\section*{TiCl$_4$ in a mesoporous alumina layer: uptake from one pulse}

\subsection*{Problem}

A model alumina layer of thickness $L=5000$ nm has an open face at $x=0$ and a sealed back at $x=L$, with $x$ pointing inward. Its pore walls carry no adsorbed titanium at the start. At $T=473$ K the face sees TiCl$_4$ at a constant partial pressure $p=20$ Pa for $t_p=0.5$ s. A purge then holds the face concentration at zero until the pore gas has gone. The molecular mass is $m=189.7$ amu.

The following model parameters are assumed:
\begin{itemize}
\item effective diffusivity $D_{\mathrm{eff}}=0.1\ \mathrm{mm^2\,s^{-1}}$;
\item internal wall area per volume of layer $s=0.2\ \mathrm{nm^{-1}}$;
\item saturation density $q=2.5\ \mathrm{nm^{-2}}$, in molecules per wall area;
\item reaction probability on a bare wall $\beta=0.01\,\%$.
\end{itemize}
Adsorption is irreversible and follows Langmuir kinetics, and $D_{\mathrm{eff}}$, $s$, $q$ and $\beta$ stay constant during the pulse.

(a) Find the number $N$ of molecules taken up per face area if the layer is treated as semi-infinite. (b) Find the depth at which the coverage is one half. (c) Show that the sealed layer takes up the same amount to within $1\,\%$.

\subsection*{Solution, with comments in the margin}

\paragraph{On the two balances.} Let $c(x,t)$ be the number of gas molecules per pore volume, $\sigma(x,t)$ the number adsorbed per wall area, and $\phi$ the porosity. The flux per total face area is $-D_{\mathrm{eff}}\,\partial c/\partial x$. Then
\begin{equation}
\phi\frac{\partial c}{\partial t}=D_{\mathrm{eff}}\frac{\partial^2 c}{\partial x^2}-s\frac{\partial\sigma}{\partial t},\qquad
\frac{\partial\sigma}{\partial t}=k\,c\left(1-\frac{\sigma}{q}\right).
\label{eq:balances}
\end{equation}
For a Maxwellian gas the wall is struck at the rate $c\bar v/4$ per area, so
\begin{equation}
k=\frac{\beta\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .
\end{equation}
Here $\bar v=230\ \mathrm{m\,s^{-1}}$ and $k=5.74\ \mathrm{mm\,s^{-1}}$.

\paragraph{On why the exposure replaces the concentration.} Define $P(x)=\int_0^\infty c\,dt$. Dividing the second balance by $1-\sigma/q$ and integrating over time from $\sigma=0$ gives $-q\ln(1-\sigma/q)=kP$. The final density is therefore
\begin{equation}
\sigma=q\left(1-e^{-kP/q}\right).
\label{eq:sigma}
\end{equation}
It depends on the time course of $c$ through its integral alone.

\paragraph{On the storage term.} The quasi-steady premise sets $\phi\,\partial c/\partial t=0$. For the final state this premise can be dropped: $c$ vanishes before the pulse and after the purge, so the time integral of the storage term is zero. Either way, the first balance becomes
\begin{equation}
D_{\mathrm{eff}}P''=sq\left(1-e^{-kP/q}\right).
\label{eq:ode}
\end{equation}

\paragraph{On the condition at infinity.} It is enough that $P$ is non-negative and bounded. By \eqref{eq:ode}, $P''\ge0$. A bounded convex function on a half-line cannot rise, and its slope tends to zero. If $P$ tended to a positive limit, $P''$ would tend to a positive constant and the slope would grow without bound. Hence $P\to0$ and $P'\to0$.

\paragraph{On the first integral.} Multiply \eqref{eq:ode} by $P'$ and integrate from $x$ to infinity. Both boundary terms at infinity vanish, which leaves
\begin{equation}
\frac{D_{\mathrm{eff}}}{2}P'^2=sq\int_0^{P}\left(1-e^{-kz/q}\right)dz
=sq\left[P-\frac qk\left(1-e^{-kP/q}\right)\right].
\label{eq:first}
\end{equation}
Since $P$ falls inward, $P'$ is the negative root.

\paragraph{On uptake as a slope.} The uptake per face area is the adsorbed amount summed over depth:
\begin{equation}
N=\int_0^\infty s\sigma\,dx=\int_0^\infty D_{\mathrm{eff}}P''\,dx=-D_{\mathrm{eff}}P'(0).
\end{equation}
With $P_0=P(0)$, equation \eqref{eq:first} yields
\begin{equation}
N=\sqrt{2D_{\mathrm{eff}}\,s\,q\left[P_0-\frac qk\left(1-e^{-kP_0/q}\right)\right]} .
\label{eq:N}
\end{equation}
No profile had to be computed.

\paragraph{On the numbers for (a).} The ideal gas law gives the surface exposure
\begin{equation}
P_0=\frac{p\,t_p}{k_BT}=1.53\ \mathrm{\mu s\,nm^{-3}} .
\end{equation}
Also $q/k=0.435\ \mathrm{\mu s\,nm^{-3}}$, so the dimensionless exposure is $u_0=kP_0/q=3.52$. The square bracket in \eqref{eq:N} equals $1.11\ \mathrm{\mu s\,nm^{-3}}$, and
\begin{equation}
\begin{aligned}
N&=\sqrt{2\,(0.1\ \mathrm{mm^2\,s^{-1}})(0.2\ \mathrm{nm^{-1}})(2.5\ \mathrm{nm^{-2}})(1.11\ \mathrm{\mu s\,nm^{-3}})}\\
&=333\ \mathrm{nm^{-2}} .
\end{aligned}
\end{equation}
This counts molecules per area of the outer face. Division by $sq$ gives the thickness of layer that the same amount would saturate, $666$ nm.

\paragraph{On two bounds that check the result.} For $z>0$, $1-e^{-kz/q}$ is less than $1$ and less than $kz/q$. Inserting each bound in the integral in \eqref{eq:first} gives
\begin{equation}
N<\sqrt{2D_{\mathrm{eff}}sqP_0},\qquad N<P_0\sqrt{D_{\mathrm{eff}}sk}.
\end{equation}
The first is approached for $u_0\to\infty$, the second for $u_0\to0$. Their values here are $391$ and $519\ \mathrm{nm^{-2}}$, both above $N$.

The uptake of the semi-infinite layer leaves the bound proportional to $t_p$ and bends over to the one proportional to $\sqrt{t_p}$ as the pulse is lengthened. The plot shows $N$ and both bounds against $t_p$ at $p=20$ Pa and $T=473$ K, with $D_{\mathrm{eff}}$, $s$, $q$ and $\beta$ as assumed above. The bounds cross at $u_0=2$, which is $t_p=0.284$ s, so the pulse of the problem lies in the bend, where neither bound is a close estimate.

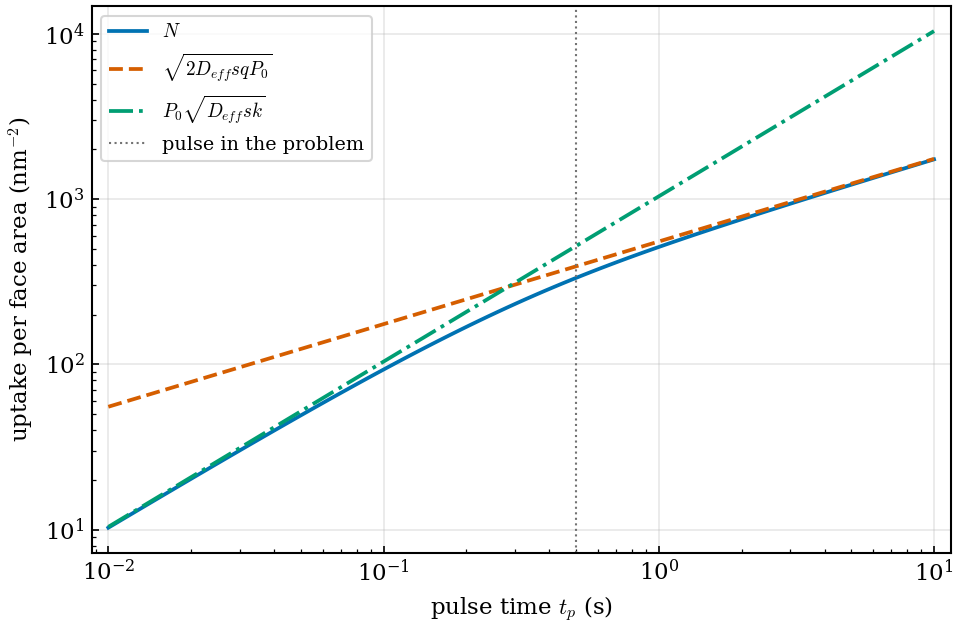

\paragraph{On recovering the depth for (b).} Put $u=kP/q$, $G(u)=u-1+e^{-u}$ and
\begin{equation}
\lambda=\sqrt{\frac{D_{\mathrm{eff}}}{sk}}
=\sqrt{\frac{0.1\ \mathrm{mm^2\,s^{-1}}}{(0.2\ \mathrm{nm^{-1}})(5.74\ \mathrm{mm\,s^{-1}})}}=295\ \mathrm{nm}.
\end{equation}
Equation \eqref{eq:first} becomes $\lambda u'=-\sqrt{2G(u)}$. Separating variables gives the depth at which the exposure has fallen to $u$:
\begin{equation}
x(u)=\lambda\int_u^{u_0}\frac{dy}{\sqrt{2G(y)}} .
\label{eq:depth}
\end{equation}
By \eqref{eq:sigma} the coverage is $\sigma/q=1-e^{-u}$. It is $0.970$ at the face and one half where $u=\ln2$. Numerical quadrature gives $x(\ln2)=615$ nm.

\paragraph{On the tail.} Because $\sqrt{2G(y)}<y$, equation \eqref{eq:depth} implies $x>\lambda\ln(u_0/u)$, or $u>u_0e^{-x/\lambda}$. The exposure is positive at every finite depth, so the replacement of the layer by a semi-infinite body needs an argument.

\paragraph{On the sealed back for (c).} Let $P_L$ solve \eqref{eq:ode} with $P_L(0)=P_0$ and $P_L'(L)=0$, and let $w=P_L-P$. Then $w(0)=0$ and $w'(L)=-P'(L)>0$. A negative minimum of $w$ could thus lie at neither end. At an interior minimum $w''\ge0$, whereas \eqref{eq:ode} gives $w''<0$ wherever $P_L<P$. Hence $P_L\ge P$ throughout the layer, and the layer takes up at least what the first stretch $L$ of the semi-infinite body does.

Integrating \eqref{eq:ode} times $P_L'$ from $0$ to $L$ gives \eqref{eq:first} at the face, less a positive term from $P_L(L)>0$. So the layer's uptake $N_L$ is below $N$. Together,
\begin{equation}
N-N_>(L)\le N_L<N,\qquad N_>(x)=-D_{\mathrm{eff}}P'(x)=sq\lambda\sqrt{2G(u(x))},
\end{equation}
where $N_>(x)$ is the uptake of the semi-infinite body beyond depth $x$.

\paragraph{On the thickness that suffices.} The share $N_>/N=\sqrt{G(u)/G(u_0)}$ has fallen to $1\,\%$ at $u=0.0227$. Equation \eqref{eq:depth} places this at $x=1660$ nm. The layer is thicker than that, and $N_>$ decreases with depth, so $N_L$ lies less than $1\,\%$ below $N=333\ \mathrm{nm^{-2}}$.